**Premises and result.** The model is an array of self-catalysed GaP wires in a patterned oxide, one possible wire per hole. Vapour supply begins at time $0$. Each empty hole starts a wire independently, with constant probability per unit time $1/\tau$. From its start each wire elongates at the same constant speed $v$, and no wire stops or disappears. The lengths of the wires present at time $t$ then have the density

$$p(L)=\frac{e^{-(vt-L)/(v\tau)}}{v\tau\,\left(1-e^{-t/\tau}\right)},\qquad 0<L<vt .$$

For $t\gg\tau$ the standard deviation tends to $v\tau$ and the skewness to $-2$. The comments below derive these limits, their corrections and the crossovers between them.

**Comment 1. Where the denominator comes from.** A constant start rate gives the start time $s$ the density $e^{-s/\tau}/\tau$. A wire is present at $t$ if $s<t$, which has probability $1-e^{-t/\tau}$. Dividing by this probability restricts the density to wires that exist. Since $L=v(t-s)$, a length interval $dL$ corresponds to a time interval $dL/v$, and the stated density follows. Late starters are short, so the density rises towards the longest possible length $vt$.

**Comment 2. One dimensionless group controls the shape.** The quantities $L,v,\tau,t$ contain two dimensions, length and time, so they form two independent groups:

$$x=\frac{L}{v\tau},\qquad \theta=\frac{t}{\tau},\qquad v\tau\,p=\frac{e^{x}}{e^{\theta}-1}\quad(0<x<\theta).$$

Averaging removes $x$. Every moment of $L$ is therefore a power of $v\tau$ times a function of $\theta$, and the skewness depends on $\theta$ alone.

The speed $v$ has no small or large regime of its own. At fixed $t$ and $\tau$, changing $v$ stretches all lengths in proportion and leaves the skewness unchanged. The regimes of $t$ and $\tau$ are the two ends of the same axis: short time or slow starting means $\theta\ll1$, long time or fast starting means $\theta\gg1$.

**Comment 3. The variance without a moment integral.** Let $D=s/\tau$ be the scaled delay and $\varepsilon=e^{-\theta}$. Over all holes, $D$ has mean 1 and variance 1. Split the holes into two classes:

- started, with weight $1-\varepsilon$ and unknown mean $d$ and variance $V$ of the delay;
- still empty, with weight $\varepsilon$. A constant rate has no memory, so the delay here has mean $\theta+1$ and variance 1.

The total mean gives $1=(1-\varepsilon)d+\varepsilon(\theta+1)$, hence $d=1-\theta\varepsilon/(1-\varepsilon)$. The two class means differ by $\theta/(1-\varepsilon)$. The law of total variance then reads

$$1=(1-\varepsilon)V+\varepsilon+\varepsilon(1-\varepsilon)\frac{\theta^2}{(1-\varepsilon)^2}.$$

Since $x=\theta-D$ has the same variance as $D$,

$$\frac{\langle L\rangle}{v\tau}=\frac{\theta}{1-e^{-\theta}}-1,\qquad \frac{\sigma^2}{(v\tau)^2}=V=1-\frac{\theta^2e^{-\theta}}{(1-e^{-\theta})^2}=1-\frac{y^2}{\sinh^2y},\qquad y=\frac{\theta}{2}.$$

**Comment 4. The third cumulant.** The generating function of $x$ is

$$\langle e^{kx}\rangle=\frac{e^{(1+k)\theta}-1}{(1+k)(e^{\theta}-1)}.$$

The third derivative of its logarithm at $k=0$ is the third central moment,

$$\kappa_3=-2+\frac{2y^3\cosh y}{\sinh^3y},\qquad \gamma=\frac{\kappa_3}{V^{3/2}},$$

where $\gamma$ is the skewness.

**Comment 5. Short times, or slow starting.** Use the expansion

$$\frac{1}{\sinh^2y}=\frac1{y^2}-\frac13+\frac{y^2}{15}-\frac{2y^4}{189}+\dots$$

together with its derivative, which is $-2\cosh y/\sinh^3y$. This gives

$$V=\frac{y^2}{3}\left(1-\frac{y^2}{5}+\dots\right),\qquad \kappa_3=-\frac{2y^4}{15}\left(1-\frac{20}{63}y^2+\dots\right).$$

In the original variables,

$$\langle L\rangle=\frac{vt}{2}\left(1+\frac{t}{6\tau}+\dots\right),\qquad \sigma=\frac{vt}{\sqrt{12}}\left(1-\frac{t^2}{40\tau^2}+\dots\right),$$

$$\gamma=-\frac{\sqrt3}{5}\,\frac t\tau\left(1-\frac{11}{630}y^2+\dots\right).$$

The leading terms of $\langle L\rangle$ and $\sigma$ do not contain $\tau$. They belong to a uniform density on $0<L<vt$. The delay time enters the mean at first order in $\theta$ and the standard deviation at second order. The skewness vanishes with $\theta$, and its leading term already carries $\tau$.

**Comment 6. Long times, or fast starting.** With $e^{-\theta}$ as the small quantity,

$$\langle L\rangle=v(t-\tau)+vt\,e^{-\theta}+\dots,\qquad \sigma=v\tau\left(1-\frac{\theta^2}{2}e^{-\theta}+\dots\right),$$

$$\gamma=-2+(\theta^3-3\theta^2)e^{-\theta}+\dots$$

The mean keeps growing while the width saturates: each wire retains the deficit $vs$ with which it began. The polynomial factors come from the missing tail. The empty holes have weight $e^{-\theta}$, but their delays lie a distance of order $\theta$ from the mean, which enters squared in the variance and cubed in the third moment.

The relative correction to the skewness is $\theta-3$ times that to the standard deviation. For $\theta>4$ the skewness is therefore, at this order, farther from its limit than the width.

**Comment 7. The signs hold at every age.** Negative skewness requires $\sinh^3y>y^3\cosh y$, that is, $\sinh y\,(\cosh y)^{-1/3}>y$. Both sides vanish at $y=0$. The derivative of their difference is

$$\frac23(\cosh y)^{2/3}+\frac13(\cosh y)^{-4/3}-1 ,$$

which is positive for $y>0$ by the inequality of weighted arithmetic and geometric means. Hence $\gamma<0$ for all $t>0$.

The same sign settles how the width depends on $\tau$ at fixed $v$ and $t$, because

$$\frac{d}{d\theta}\left(\frac{\sigma^2}{v^2t^2}\right)=\frac{\kappa_3}{\theta^3}<0 .$$

Slower starting thus widens the distribution of the wires present, up to the bound $vt/\sqrt{12}$. At fixed $v$ and $\tau$, longer growth also widens it, since $y/\sinh y$ falls with $y$; here the bound is $v\tau$.

**Comment 8. Small and large $L$ within one distribution.** The density at the long end exceeds that at the short end by the factor $e^{\theta}$. For $\theta\ll1$ the whole profile is a gentle ramp,

$$vt\,p(L)=1+\frac{L-vt/2}{v\tau}+\dots$$

For $\theta\gg1$ the density falls by a factor $e$ over each distance $v\tau$ below $vt$. Near the short end, where $L\ll v\tau$, it is $p(0)\,[1+L/(v\tau)+\dots]$ with $p(0)=1/[v\tau(e^\theta-1)]$. The crossover length $v\tau$ lies inside the distribution if $\theta>1$.

**Comment 9. Three observables, three crossovers.** Define a crossover as the point where the leading short-time and long-time forms meet.

- *Relative width.* The limits are $\sigma/\langle L\rangle=(1-\theta/6+\dots)/\sqrt3$ and $1/(\theta-1)$, the latter with exponentially small corrections. Setting $1/\sqrt3=1/(\theta-1)$ gives $\theta=1+\sqrt3$.
- *Standard deviation.* Setting $\theta/\sqrt{12}=1$ gives $\theta=\sqrt{12}$.
- *Skewness.* Setting $\sqrt3\,\theta/5=2$ gives $\theta=10/\sqrt3$.

The skewness crosses over last. At the crossover of the standard deviation, $\sigma/(v\tau)$ is 0.774; at that of the skewness, $\gamma$ is −1.64.

Matching the leading short-time and long-time forms is shown for the standard deviation and the skewness, each divided by the magnitude of its long-time limit and plotted against $\theta$, the only parameter left. Each full curve leaves its short-time line and bends towards 1 around the marked crossover, where the two leading forms meet. The skewness curve lies below that of the standard deviation and approaches the common limit later.

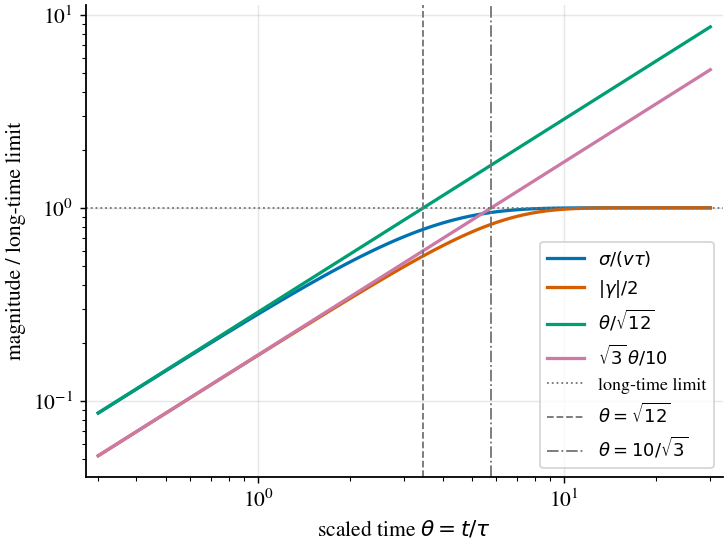

**Comment 10. Numbers for the model array.** Take an assumed elongation speed of 1.5 nm/s and an assumed mean delay of 120 s. The results are those of the model with these two parameters. The length scale $v\tau$ is 180 nm. The crossover times are 328 s for the relative width, 416 s for the standard deviation and 693 s for the skewness.

| $t$ (s) | $\theta$ | fraction started | $\langle L\rangle$ (nm) | $\sigma$ (nm) | $vt/\sqrt{12}$ (nm) | $\gamma$ |
|---|---|---|---|---|---|---|
| 30 | 0.250 | 0.221 | 23.4 | 13.0 | 13.0 | −0.0866 |
| 360 | 3 | 0.950 | 388 | 128 | 156 | −0.993 |
| 1800 | 15 | 1.00 | 2520 | 180 | 779 | −2.00 |

Choose a relative tolerance of 0.01. In the first row $\sigma$ agrees with $vt/\sqrt{12}$ within this tolerance, and in the last row with $v\tau$. In the middle row it agrees with neither.

The edges of the intermediate range follow from the full expression for $V$. The short-time form of $\sigma$ holds within the tolerance up to 76.3 s; the leading correction, which gives $\theta=\sqrt{40\,\delta}$ for tolerance $\delta$, places this edge at 75.9 s. The long-time form holds from 972 s onward. The skewness comes within the same relative tolerance of $-2$ at 1280 s.

**Comment 11. Counting empty holes changes the exponent.** Suppose each empty hole is entered as a wire of length zero. The mean becomes $v\tau(\theta-1+e^{-\theta})$ and the variance

$$\sigma_{\rm all}^2=(v\tau)^2\left(1-2\theta e^{-\theta}-e^{-2\theta}\right).$$

At short times this is $(v\tau)^2\,\theta^3(1-\theta+\dots)/3$, whereas the wires present give $(v\tau)^2\theta^2/12$. The relative width then grows as $2/\sqrt{3\theta}$ when $\theta\to0$, instead of approaching $1/\sqrt3$. At long times both conventions lead to $v\tau$. For the first row of the table, $\sigma_{\rm all}$ is 11.5 nm about a mean of 5.18 nm.

**Comment 12. Scaling with vapour supply.** Let a supply variable $F$ set both rates through the model laws $v=aF$ and $1/\tau=bF^n$, with positive constants $a$ and $b$. Growth is stopped at a fixed nominal length $H=vt$. Then

$$\theta=\frac{H}{v\tau}=\frac{bH}{a}F^{\,n-1}.$$

By Comment 7, $\sigma/H$ falls as $\theta$ rises. More supply therefore narrows the distribution if $n>1$, widens it if $n<1$, and leaves it unchanged if $n=1$, although growth is then faster. For $n\ne1$ the width crosses over at

$$F_\times=\left(\frac{\sqrt{12}\,a}{bH}\right)^{1/(n-1)} .$$

At fixed $v$ and $\tau$ the same condition reads $H=\sqrt{12}\,v\tau$, which is 624 nm for the model array. Well below this nominal length the width is set by $H$; well above it, by $v\tau$.